\section*{Inverse-depth profile from an exponential bias tail}

\textbf{Student:} In plasma doping, a negative voltage pulse on the wafer draws ions across a sheath. If the pulse height fixes the ion energy and the energy fixes the depth, all the dopant should stop at one depth. Where does a profile come from?

\textbf{Lecturer:} One source is the ions that arrive after the switch opens, while the bias decays. That part of the pulse is the tail, and we shall turn its distribution of arrival times into a distribution of depths. The target is planar, and the depth $x$ is measured inward along the surface normal. The plasma is at ground potential and the wafer at $-V$, so that $V$ is positive. The elementary charge is $e$, and $C(x)$ is the number of dopant atoms per unit volume left by one tail. There are five premises.

\begin{enumerate}
\item The bias decays with time constant $T$ from $V_0$ at $t=0$ to a final value $V_f$, with $0<V_f<V_0$, at $t=t_f$:
\begin{equation}
V(t)=V_0\,e^{-t/T},\qquad t_f=T\ln\frac{V_0}{V_f}.
\label{eq:bias}
\end{equation}
\item There is one species of singly charged ion, carrying one dopant atom. Its flux $J$, in ions per unit area and time, is constant up to $t_f$ and zero afterwards.
\item Ions enter the sheath with zero energy and cross it without collisions. The decay is slow: we take the limit in which the transit time divided by $T$ tends to zero.
\item A dopant atom of energy $E$ stops at its projected range
\begin{equation}
r=r_*\left(\frac{E}{E_*}\right)^{m},\qquad m>0,
\label{eq:range}
\end{equation}
where $r_*$ is the range at a reference energy $E_*$. The straggle, meaning the spread of stopping depths at a fixed energy, is zero.
\item Every incident dopant atom is retained and stays where it stops. The surface neither erodes nor grows, and the range law does not change with dose.
\end{enumerate}

\subsection*{From arrival time to depth}

\textbf{Student:} An ion from phosphine can be a molecule. You cannot give all its energy to the phosphorus.

\textbf{Lecturer:} We give it its share. By premise 3 each ion crosses a static potential drop and arrives with energy $eV(t)$. Let the ion have mass $M$ and the dopant atom mass $M_d$, and let the ion break up at impact with all its atoms keeping their common speed $v$. Then
\begin{equation}
E=\tfrac12 M_d v^2=\frac{M_d}{M}\,\tfrac12 Mv^2=\eta\,eV(t),\qquad \eta=\frac{M_d}{M}.
\label{eq:energy}
\end{equation}
Insert this in \eqref{eq:range} and use \eqref{eq:bias}. An atom arriving at time $t$ stops at
\begin{equation}
r(t)=x_0\left(\frac{V(t)}{V_0}\right)^{m}=x_0\,e^{-mt/T},
\label{eq:rt}
\end{equation}
and the ranges at the initial and final voltages are
\begin{equation}
x_0=r_*\left(\frac{\eta eV_0}{E_*}\right)^{m},\qquad
x_f=x_0\left(\frac{V_f}{V_0}\right)^{m}.
\label{eq:edges}
\end{equation}
Since $m>0$, the stopping depth falls strictly from $x_0$ to $x_f$. Each depth between them therefore belongs to one arrival time, found by taking the logarithm of \eqref{eq:rt}:
\begin{equation}
t(x)=\frac{T}{m}\ln\frac{x_0}{x}.
\label{eq:tx}
\end{equation}

\textbf{Student:} Each depth is visited once, and the flux is the same at every visit. Why is the profile not flat?

\textbf{Lecturer:} Because the visits are of unequal length. Count the atoms per unit area that lie deeper than $x$, and call their number $Q(x)$. They are the ones that arrived before $t(x)$, so
\begin{equation}
Q(x)=\int_0^{t(x)}J\,dt=\frac{JT}{m}\ln\frac{x_0}{x}.
\label{eq:count}
\end{equation}
By the definition of concentration, $Q(x)$ is also the integral of $C$ from $x$ to infinity. Hence $C=-dQ/dx$. The chain rule and the rule for the derivative of an inverse function give
\begin{equation}
C(x)=-J\,\frac{dt}{dx}=\frac{J}{\left|dr/dt\right|_{r=x}}.
\label{eq:jacobian}
\end{equation}
This step holds for any smooth decay with $dr/dt<0$, and also for a varying flux if $J$ is taken at the time $t(x)$. For the exponential decay, \eqref{eq:rt} gives $dr/dt=-mr/T$. No atom stops outside the interval swept by $r(t)$, so the result is
\begin{equation}
\boxed{\;
C(x)=
\begin{cases}
\dfrac{JT}{m\,x}, & x_f<x<x_0,\\[2ex]
0, & x<x_f\ \text{or}\ x>x_0.
\end{cases}\;}
\label{eq:result}
\end{equation}
The stopping depth spends a time $T\,dx/(mx)$ in a slab of thickness $dx$. A slab at half the depth thus collects atoms for twice as long.

\subsection*{Dose and mean depth}

\textbf{Student:} The voltage and the range coefficient have dropped out of $JT/(mx)$. A higher voltage must change something.

\textbf{Lecturer:} It moves the deep edge. The quantities $V_0$, $V_f$, $\eta$ and $r_*$ enter through the edges \eqref{eq:edges}. Raising $V_0$ at fixed $J$, $T$ and $V_f$ adds an earlier stretch to the decay, which fills greater depths. The rest of the decay passes through the same voltages at the same rates as before and leaves the same atoms.

\textbf{Student:} Then I object at the other end. The integral of $1/x$ diverges at the surface, so your profile seems to hold infinitely many atoms.

\textbf{Lecturer:} It stops at $x_f$. Integrating \eqref{eq:result} and using $\ln(x_0/x_f)=m\ln(V_0/V_f)$, we find the tail dose
\begin{equation}
D_t=\int_{x_f}^{x_0}\frac{JT}{mx}\,dx=\frac{JT}{m}\ln\frac{x_0}{x_f}
=JT\ln\frac{V_0}{V_f}=Jt_f.
\label{eq:dose}
\end{equation}
This is the flux times the duration, as conservation of atoms requires. The divergence for $V_f\to0$ is that of a constant flux running for an infinite time, which premises 1 and 2 exclude.

The same integral shows that the dose between two depths within the profile depends on their ratio. The median depth $x_{1/2}$, which halves the tail dose, therefore satisfies $x_{1/2}/x_f=x_0/x_{1/2}$. For the mean depth, the integrand $xC(x)$ is the constant $JT/m$. Thus
\begin{equation}
x_{1/2}=\sqrt{x_0x_f},\qquad
\bar x=\frac{1}{D_t}\int_{x_f}^{x_0}xC\,dx=\frac{x_0-x_f}{\ln(x_0/x_f)}.
\label{eq:moments}
\end{equation}

\textbf{Student:} If I control the dose by integrating the ion current, the tail is already counted. Why should I treat it separately?

\textbf{Lecturer:} Because each ion carries the same charge whatever its energy. Let the pulse rise instantaneously and stay at $V_0$ for a time $t_p$ before the tail, with the same flux $J$. The ion charge per unit area, divided by $e$, gives the dose per pulse $D$, of which the tail supplies a fraction $f$:
\begin{equation}
D=J(t_p+t_f),\qquad f=\frac{t_f}{t_p+t_f}.
\label{eq:fraction}
\end{equation}
The fraction $1-f$ stops at $x_0$, and the fraction $f$ is spread over shallower depths according to \eqref{eq:result}. Two pulse shapes with equal $D$ and different $f$ give the same charge reading and different profiles. By premise 5, $N$ identical pulses multiply every dose and concentration by $N$ and leave $f$ unchanged.

\subsection*{Changing the premises}

\textbf{Student:} The constant flux is a strong premise. Suppose the flux falls with the voltage.

\textbf{Lecturer:} Take $J=J_0(V/V_0)^p$ with a constant exponent $p$. By \eqref{eq:rt}, the atoms stopping at $x$ arrive at the voltage
\begin{equation}
V_x=V_0\left(\frac{x}{x_0}\right)^{1/m}.
\label{eq:vx}
\end{equation}
Their flux is $J_0(x/x_0)^{p/m}$, and \eqref{eq:jacobian} gives, between the same edges,
\begin{equation}
C_p(x)=\frac{J_0T}{mx}\left(\frac{x}{x_0}\right)^{p/m}.
\label{eq:power}
\end{equation}
Within this family the inverse-depth law is the case $p=0$, and your flat profile is the case $p=m$.

\textbf{Student:} Keep $p=0$, then. With a passive pull-down resistor your first two premises conflict. The arriving ions bring positive charge to a negative wafer, so they discharge it too, and the decay is no longer a pure exponential.

\textbf{Lecturer:} It is not, and we can calculate the difference. Model the wafer and its supply line as a constant capacitance $C_L$, connected to ground through the resistor $R_d$ and receiving a constant current $I$ from the plasma. Both currents reduce the stored charge $C_LV$:
\begin{equation}
C_L\frac{dV}{dt}=-\frac{V}{R_d}-I.
\label{eq:circuit}
\end{equation}
Define $T=R_dC_L$ and $V_I=IR_d$. Then $dV/dt=-(V+V_I)/T$, and the solution starting at $V_0$ is
\begin{equation}
V(t)=(V_0+V_I)\,e^{-t/T}-V_I.
\label{eq:loaded}
\end{equation}
The range is still proportional to $V^m$, so
\begin{equation}
\frac{dr}{dt}=\frac{mr}{V}\frac{dV}{dt}=-\frac{mr}{T}\,\frac{V+V_I}{V}.
\label{eq:speed}
\end{equation}
Let the flux again end when $V$ reaches $V_f$, so that the edges stay where they were. Equation \eqref{eq:jacobian} gives the profile, and solving \eqref{eq:loaded} for the time at which $V=V_f$ gives the dose:
\begin{equation}
C_I(x)=\frac{JT}{mx}\,\frac{V_x}{V_x+V_I},\qquad
D_I=JT\ln\frac{V_0+V_I}{V_f+V_I}.
\label{eq:corrected}
\end{equation}
The concentration falls short of \eqref{eq:result} by the fraction $V_I/(V_x+V_I)$. This fraction is largest at the shallow edge, where $V_x=V_f$. For a passive pull-down, premise 1 is therefore the limit $IR_d/V_f\to0$.

\textbf{Student:} That leaves zero straggle. If atoms of one energy stop over a spread of depths, does the spread not wash out the $1/x$?

\textbf{Lecturer:} Return to the exponential decay, and let the spread be proportional to the range. An atom of projected range $r$ then stops at $x$ with probability density $g(x/r)/r$. Here $g(u)$ is a fixed non-negative function on $u>0$ with unit integral and unit mean. Adding up all arrival times,
\begin{equation}
C_g(x)=J\int_0^{t_f}\frac{1}{r(t)}\,g\!\left(\frac{x}{r(t)}\right)dt.
\label{eq:convolution}
\end{equation}
Substitute $u=x/r(t)$ at fixed $x$. By \eqref{eq:rt}, $dt=T\,du/(mu)$, while $1/r=u/x$. The factors of $u$ cancel:
\begin{equation}
C_g(x)=\frac{JT}{mx}\int_{x/x_0}^{x/x_f}g(u)\,du.
\label{eq:window}
\end{equation}
This is the inverse-depth law multiplied by a probability, which lies between zero and one. Suppose that $g$ vanishes outside $1-w\le u\le1+w$, with $0<w<1$. The probability equals one when the limits of integration enclose that whole interval, that is, for
\begin{equation}
(1+w)\,x_f\le x\le(1-w)\,x_0.
\label{eq:interior}
\end{equation}
If this interval of depths is not empty, such straggle rounds the two edges and leaves \eqref{eq:result} unchanged within it, whatever the shape of $g$.

\subsection*{A phosphine pulse}

\textbf{Student:} Then put in numbers for a $2$~kV phosphine pulse with a passive pull-down, including the discharge by the ions.

\textbf{Lecturer:} Let the flat top last $t_p=50\,\mu\mathrm{s}$, let the flux end at $V_f=200$~V, and apply $N=10000$ pulses. We assume that all ions are $\mathrm{PH_3^+}$. With masses of $30.974$~amu for phosphorus and $1.008$~amu for hydrogen, $\eta=0.911$.

The remaining parameters are assumed, so the results are those of a model system. For the circuit we assume $R_d=200\,\Omega$ and $C_L=100$~nF. For the plasma we assume $J=1.0 \times 10^{15}\,\mathrm{cm^{-2}\,s^{-1}}$ on an area $A=700\,\mathrm{cm^2}$, with no electron current, so that $I=eJA$. For phosphorus in the model semiconductor we assume $m=0.7$ and $r_*=3$~nm at $E_*=1$~keV.

The time constant is $T=20\,\mu\mathrm{s}$, and the exponential tail lasts $t_f=46.1\,\mu\mathrm{s}$. The phosphorus energy starts at $1.82$~keV, and \eqref{eq:edges} gives $x_0=4.57$~nm and $x_f=0.911$~nm. Between these depths the $N$ tails leave
\begin{equation}
NC(x)=\frac{NJT}{mx}=\frac{2.86 \times 10^{14}\,\mathrm{cm^{-2}}}{x},
\label{eq:numbers}
\end{equation}
with mean depth $\bar x=2.27$~nm. The total dose is $ND=9.61 \times 10^{14}\,\mathrm{cm^{-2}}$. The tails supply $ND_t=4.61 \times 10^{14}\,\mathrm{cm^{-2}}$ of it, or $47.9$\,\%.

The ion current is $I=112$~mA, so $V_I=22.4$~V. Equations \eqref{eq:result} and \eqref{eq:corrected} give the following concentrations, with the edges approached from inside.

\begin{center}
\begin{tabular}{lcccc}
\hline
Position & $x$ (nm) & $V_x$ (V) & $NC$ ($\mathrm{cm^{-3}}$) & $NC_I$ ($\mathrm{cm^{-3}}$)\\
\hline
$x_f$ & $0.911$ & $200$ & $3.14 \times 10^{21}$ & $2.82 \times 10^{21}$\\
$x_{1/2}$ & $2.04$ & $632$ & $1.40 \times 10^{21}$ & $1.35 \times 10^{21}$\\
$x_0$ & $4.57$ & $2000$ & $6.26 \times 10^{20}$ & $6.19 \times 10^{20}$\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} So the discharge by the ions lowers the concentration by $1.1$\,\% at the deep edge and by $10$\,\% at the shallow edge, and the tail dose becomes $ND_I=4.41 \times 10^{14}\,\mathrm{cm^{-2}}$. How much of the exponential tail's profile survives straggle?

\textbf{Lecturer:} For an assumed half-width $w=0.3$, condition \eqref{eq:interior} leaves \eqref{eq:numbers} unchanged from $1.18$~nm to $3.20$~nm. Atoms from the flat top stop no shallower than $(1-w)x_0$, so they add nothing within that interval. If we neglect the discharge by the ions ($IR_d/V_f\to0$), the whole implanted profile there is $NJT/(mx)$. In that limit, since $T=R_dC_L$, halving the pull-down resistance at fixed $N$ halves the concentration at each of those depths.

Where do the discharge by the ions and the straggle pull the profile away from the inverse-depth law? The figure shows what the tails of our $2$~kV pulses leave, without the flat-top atoms: the ideal profile $NC$, the profile $NC_I$ with $V_I=22.4$~V, and the profile $NC_g$ of the exponential decay for a $g$ that is uniform within the half-width $w=0.3$. The discharge keeps both edges sharp and lowers the concentration most at the shallow one, while the straggle spreads both edges and leaves the law exact between the marked depths of $1.18$~nm and $3.20$~nm.

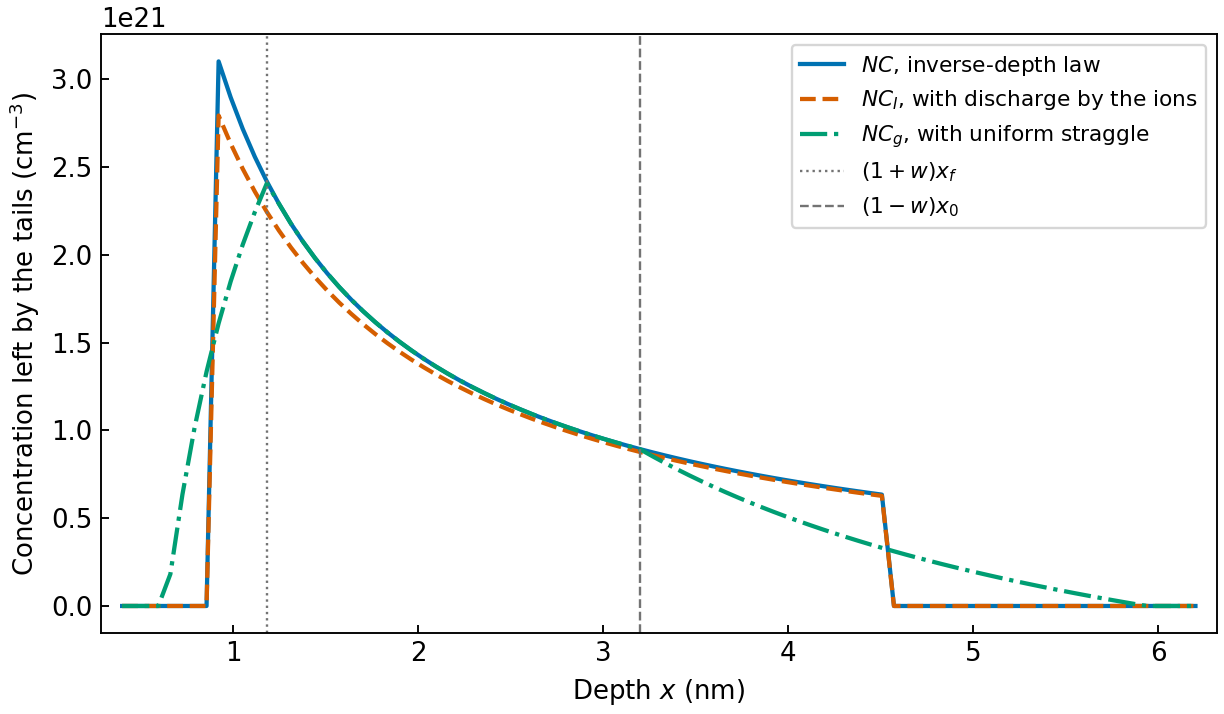

